# Saturation current and channel resistance of a MOSFET cell

**Result.** For a long-channel square-law cell,

$$J_{sat}\,R_{ch}=\frac{V_G-V_T}{2}$$

- $J_{sat}$: saturation current per cell area.
- $R_{ch}$: specific resistance (resistance × cell area) of the **channel alone** at low drain bias.
- At fixed $V_G-V_T$, the mobility, channel length, oxide capacitance and cell pitch cancel.

## 1. Conventions and premises

**Symbols**

- n-channel cell, source at zero potential, $J>0$ for current entering the drain.
- Overdrive $V_o=V_G-V_T>0$.
- $v$: voltage across the channel. $V_{DS}$: voltage across the whole cell.
- $p$: cell area per unit channel width. For a stripe cell with two channels, $p$ is half the pitch.
- $L$, $\mu$, $C$: channel length, channel mobility, oxide capacitance per area.
- $R_d$: specific resistance of everything on the drain side of the channel.
- $R_{on}=R_{ch}+R_d$ at low drain bias, and $f=R_{ch}/R_{on}$ is the channel share.

**Premises**

- Gradual channel, drift current, constant $\mu$, and $V_T$ uniform along the channel.
- Ideal saturation: once the drain end is pinched off, $J$ keeps its value as $V_{DS}$ rises.
- No resistance between source terminal and channel, so the full $V_o$ acts at the source end.
- $R_d$ is ohmic up to the onset of saturation and independent of $V_G$.
- Constant temperature.

## 2. Model cell

A model 10 kV MOSFET of the SiC type. All entries marked "assumed" are model parameters, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Gate voltage $V_G$ | 15 V | given |
| Threshold $V_T$ | 5 V | assumed |
| Channel length $L$ | 1 µm | assumed |
| Area per channel width $p$ | 8 µm | assumed |
| Channel mobility $\mu$ | 15 cm²/(V s) | assumed |
| Oxide thickness | 50 nm | assumed |
| Oxide relative permittivity | 3.9 | assumed |
| Drift-layer thickness $w$ | 100 µm | assumed |
| Drift-layer doping $N$ | 6 × 10¹⁴ cm⁻³ | assumed |
| Drift-layer mobility $\mu_d$ | 900 cm²/(V s) | assumed |
| Drift-layer relative permittivity | 10 | assumed |

**Drain side.** Take it as a uniform, fully ionised drift layer with current spread over the whole cell area:

$$R_d=\frac{w}{q\mu_d N}$$

This gives 116 mΩ cm².

**Blocking check.** Treat the blocking junction as planar and the layer as fully depleted. With permittivity $\varepsilon$ and distance $z$ from the junction, the field is $E(z)=E_0-qNz/\varepsilon$. Setting its integral over $w$ equal to the blocking voltage $V_B$ gives

$$E_0=\frac{V_B}{w}+\frac{qNw}{2\varepsilon}$$

At 10 kV the peak field is 1.54 × 10⁶ V/cm. This lies below the model's assumed limit of 2 × 10⁶ V/cm.

## 3. Attempt — WRONG

> **This attempt is wrong, and so is its answer.** Section 5 names the faulty line.
>
> **W1.** The square law in saturation gives
> $$J_{sat}=\frac{\mu C V_o^2}{2pL}$$
>
> **W2.** At low drain bias the square law is linear, $J=(\mu C V_o/pL)\,V_{DS}$. The on-resistance of the cell is therefore
> $$R_{on}=\frac{pL}{\mu C V_o}$$
>
> **W3.** Multiply W1 by W2:
> $$J_{sat}\,R_{on}=\frac{V_o}{2}$$
>
> **W4.** The model cell has $V_o$ = 10 V and $R_{on}$ = 123 mΩ cm². Hence $J_{sat}$ = 40.5 A/cm². **(Wrong answer.)**

Call the value in W4 $J_w=V_o/(2R_{on})$.

## 4. Symptom

**Test.** At saturation the channel must be pinched off, $v=V_o$. Put $J_w$ back into the channel characteristic and see what $v$ comes out.

With $u=v/V_o$, the square law below pinch-off reads

$$\frac{J R_{ch}}{V_o}=u-\frac{u^2}{2},\qquad 0\le u\le 1$$

For $J=J_w$ the left side is $R_{ch}/(2R_{on})=f/2$. So

$$u^2-2u+f=0\quad\Rightarrow\quad u=1-\sqrt{1-f}$$

The other root exceeds 1 and lies outside the range.

- Any drain-side resistance makes $f<1$, hence $u<1$: the channel is **not** pinched off.
- In the model cell $f$ = 0.0626. The channel voltage at $J_w$ is 0.318 V, while pinch-off needs 10 V.

**Same symptom at the terminals.** The voltage across the cell at $J_w$ is

$$V_{DS}=V_o\left[1-\sqrt{1-f}+\frac{1-f}{2}\right]$$

which is 5.01 V. The differential resistance there is

$$\frac{dV_{DS}}{dJ}=R_d+\frac{R_{ch}}{1-u}=R_d+\frac{R_{ch}}{\sqrt{1-f}}$$

It is finite, so the current still rises with drain bias. Its value exceeds $R_{on}$ by 0.206 %. The supposed saturation point sits on the nearly straight part of the characteristic.

## 5. Faulty line

**W2.** The voltage in the square law is the channel voltage $v$, not the terminal voltage $V_{DS}$. The low-bias slope therefore gives

$$\frac{pL}{\mu C V_o}=R_{ch},\qquad\text{not } R_{on}=R_{ch}+R_d$$

W1 is sound. W3 inherits the false label from W2. The two resistances coincide for $R_d=0$.

## 6. Mended derivation

**Step 1: local current.** Let $x$ run from source ($0$) to drain end ($L$) of the channel, with potential $V(x)$. The inversion charge per area has magnitude $C(V_o-V)$. Current per channel width is $Jp$, so

$$Jp=\mu C\,(V_o-V)\,\frac{dV}{dx}$$

**Step 2: integrate along the channel.** $J$ is the same at each $x$:

$$J=\frac{\mu C}{pL}\int_0^{v}(V_o-V)\,dV=\frac{\mu C}{pL}\left(V_o v-\frac{v^2}{2}\right)$$

**Step 3: low-bias channel resistance.**

$$R_{ch}=\lim_{v\to0}\frac{v}{J}=\frac{pL}{\mu C V_o}$$

**Step 4: saturation.** The slope $dJ/dv=\mu C(V_o-v)/(pL)$ vanishes at $v=V_o$:

$$J_{sat}=\frac{\mu C V_o^2}{2pL}$$

**Step 5: product.**

$$\boxed{J_{sat}\,R_{ch}=\frac{V_o}{2}=\frac{V_G-V_T}{2}}$$

**Origin of the ½.** Combine steps 2 and 3:

$$J_{sat}=\frac{1}{R_{ch}}\int_0^{V_o}\left(1-\frac{V}{V_o}\right)dV$$

The differential conductance falls linearly from $1/R_{ch}$ to zero. The integral is the area of a triangle.

**Why "low drain bias" belongs in the definition.** The chord resistance of the channel is

$$\frac{v}{J}=\frac{R_{ch}}{1-v/(2V_o)}$$

At $v=V_o$ it equals $2R_{ch}$. Its product with $J_{sat}$ would be $V_o$, not $V_o/2$.

**In terms of the total resistance.** Since $R_{ch}=fR_{on}$,

$$J_{sat}=\frac{V_o}{2fR_{on}}$$

The factor $1/f$ is what W3 lacks.

**Where saturation starts.** Add the drain-side drop at $J_{sat}$:

$$V_{DS,on}=V_o+J_{sat}R_d=V_o\,\frac{1+f}{2f}$$

So $R_d$ shifts the onset voltage and leaves $J_{sat}$ unchanged.

## 7. Full characteristic of the model cell

Below onset, $V_{DS}=V_ou+JR_d$ with $J=(V_o/R_{ch})(u-u^2/2)$. Using $R_d/R_{ch}=(1-f)/f$, the root with $u\le1$ is

$$u=\frac{1-\sqrt{1-2f(1-f)V_{DS}/V_o}}{1-f},\qquad J=\frac{V_{DS}-uV_o}{R_d}$$

| $V_{DS}$ (V) | $u$ | $J$ (A/cm²) |
|---|---|---|
| 5.01 | 0.0318 | 40.5 |
| 20 | 0.134 | 161 |
| 50 | 0.381 | 400 |
| 84.8 | 1 | 647 |

The first row is the wrong answer of W4. The last row is the onset of saturation.

Step 4 of section 6, saturation, is seen here at the terminals: $J$ is plotted against $V_{DS}$ for the model cell at fixed $V_G$ = 15 V and $V_T$ = 5 V. The current rises up to the onset at 84.8 V and then stays at $J_{sat}$ = 647 A/cm². The curve crosses the wrong value $J_w$ far below the onset, on its nearly straight part.

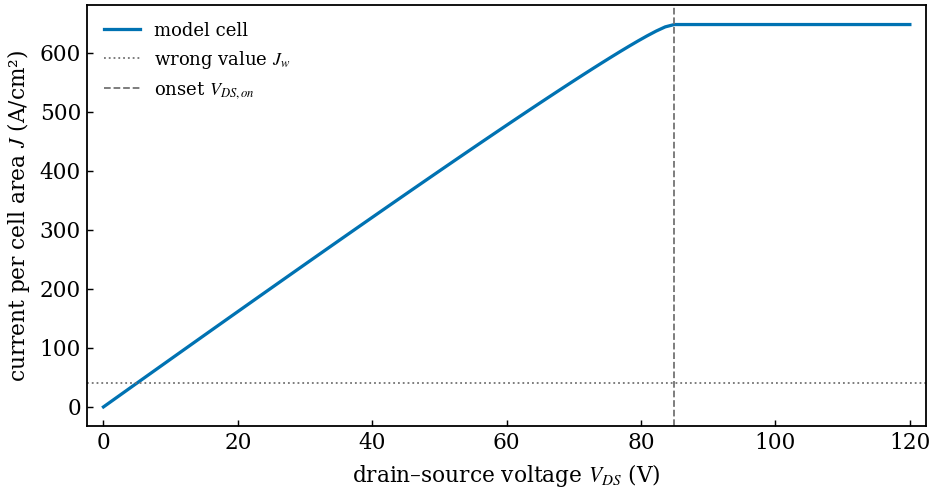

## 8. Size of the error

The ratio follows from the two formulas:

$$\frac{J_w}{J_{sat}}=\frac{R_{ch}}{R_{on}}=f$$

- $R_{ch}$ = 7.72 mΩ cm², less than a tenth of $R_{on}$.
- Correct: $J_{sat}$ = 647 A/cm².
- Wrong: $J_w$ = 40.5 A/cm², too low by a factor of 16.0.

**Short circuit.** Hold the gate at $V_G$ and put the given bus voltage of 6 kV across the cell. This exceeds $V_{DS,on}$, so the cell is saturated. The power per area is $P=J_{sat}V_{bus}$.

Assume an energy budget $Q$ of 10 J/cm² and a constant current during the pulse. The budget is spent after $t=Q/P$.

| | With $R_{ch}$ (correct) | With $R_{on}$ (wrong) |
|---|---|---|
| Power per area (W/cm²) | 3.88 × 10⁶ | 2.43 × 10⁵ |
| Time to spend the budget (s) | 2.57 × 10⁻⁶ | 4.11 × 10⁻⁵ |

The wrong formula overstates the time by the same factor $1/f$. The error is on the unsafe side.

## 9. What the error does to the trade-off

**Longer channel.** Multiply $L$ by $k$ at fixed $V_o$:

$$J_{sat}\to\frac{J_{sat}}{k},\qquad R_{on}\to R_{on}\,[1+(k-1)f]$$

For $k=2$ the saturation current halves, and $R_{on}$ rises by 6.26 %.

**The wrong rule on the same task.** To halve $J_w$ it demands a doubled $R_{on}$. If the channel supplies the increase, then

$$kR_{ch}+R_d=2R_{on}\quad\Rightarrow\quad k=1+\frac1f$$

This lengthens the channel by a factor of 17.0. The true $J_{sat}$ drops by that factor instead of by 2, and the on-resistance doubles.

**Lower overdrive.** At fixed geometry $J_{sat}\propto V_o^2$ and $R_{ch}\propto1/V_o$. Halving $J_{sat}$ needs $V_o\to V_o/\sqrt2$, hence $R_{ch}\to\sqrt2\,R_{ch}$. The rise in $R_{on}$ is

$$(\sqrt2-1)\,f$$

or 2.59 %, less than with the longer channel. The boxed result shows why: at equal $J_{sat}$, $R_{ch}$ is proportional to $V_o$.

## 10. Getting the channel part from terminal data

Take low-bias $R_{on}$ at two overdrives $V_1<V_2$, with $V_T$ known. $R_d$ drops out of the difference:

$$R_{on}(V_1)-R_{on}(V_2)=R_{ch}(V_1)\left(1-\frac{V_1}{V_2}\right)$$

Insert $R_{ch}(V_1)$ into the boxed result:

$$J_{sat}(V_1)=\frac{V_1\,(1-V_1/V_2)}{2\,[R_{on}(V_1)-R_{on}(V_2)]}$$

**Example with values generated by the model cell**

- $V_G$ = 15 V: $R_{on}$ = 123.306 mΩ cm².
- $V_G$ = 20 V: $R_{on}$ = 120.732 mΩ cm².
- Result at the lower gate voltage: $J_{sat}$ = 647 A/cm², in agreement with section 8.

## 11. Problem

Double the drift-layer thickness at unchanged doping. What happens to $R_{on}$, to $J_{sat}$ and to the onset voltage?

**Solution.** $R_d$ doubles, while the channel is untouched.

- $R_{on}=R_{ch}+2R_d$ = 239 mΩ cm².
- $J_{sat}=V_o/(2R_{ch})$ stays at 647 A/cm².
- $V_{DS,on}=V_o+2J_{sat}R_d$ = 160 V, still below the bus voltage.
- The wrong rule would give 20.9 A/cm², a change in a channel limit caused by a layer outside the channel.